Anyone who pushes a perturbation series to high order needs to know what each further term will buy. The distance from the expansion point to the nearest singularity in the complex coupling plane sets that price. The infinite half-filled Hubbard chain, with hopping $t$ and on-site repulsion $U$, is a rare many-body case where the singularities are known exactly: they follow from the Lieb-Wu solution for the ground-state energy per site, $e(U)$.

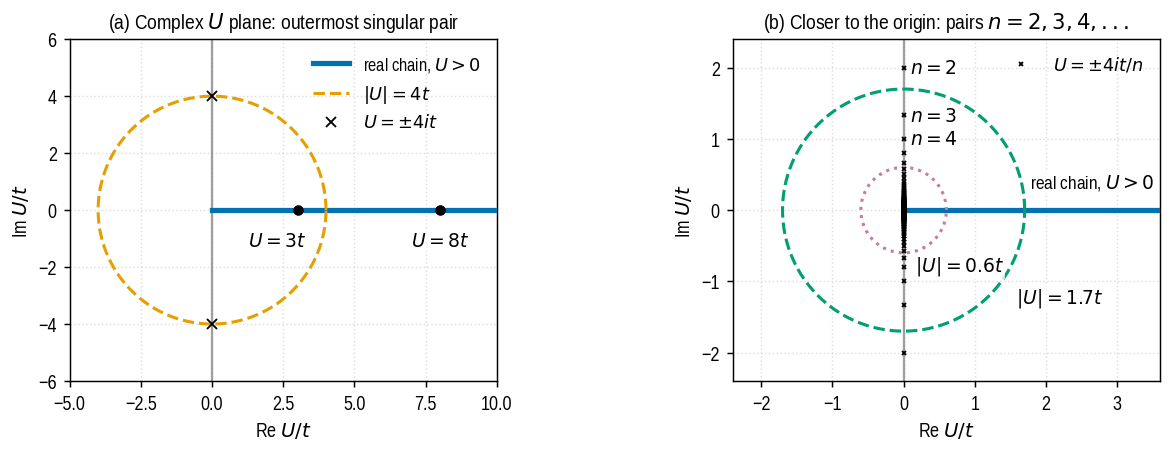

Start with the blue line in (a). These are the physical couplings, and $e$ is smooth all along it. The two crosses lie off the line, at imaginary $U$, where the slope $de/dU$ diverges logarithmically.

The orange circle carries their effect back to real couplings. The strong-coupling series runs in odd powers of $t/U$, so it converges outside the circle and diverges inside. With $R$ the circle's radius, the ratio of successive terms tends in magnitude to $(R/U)^2$. Read $R$ off the axis and compare the two black dots: at $U=8t$ each new high-order term is about a quarter of the last, while at $U=3t$ it is about 1.8 times larger. The chain itself undergoes no transition between them.

Panel (b) turns to expansion about $U=0$. The dashed circle shuts out the pair $n=2$; the dotted one shuts out a few more. Count upwards from the labelled crosses to find the first pair still inside. Any smaller radius $r$ merely moves that count on, to the first $n>4t/r$, with infinitely many pairs left. No power series in $U$ can therefore reproduce $e$ throughout a disc around the origin.

The weak-coupling coefficients in fact grow factorially, so that series diverges for every $U>0$. It is asymptotic, and still useful if cut in time: at $U=2t$, stopping after the $U^6$ term leaves an error of only $1.3\times10^{-4}t$, and the next term already makes it worse.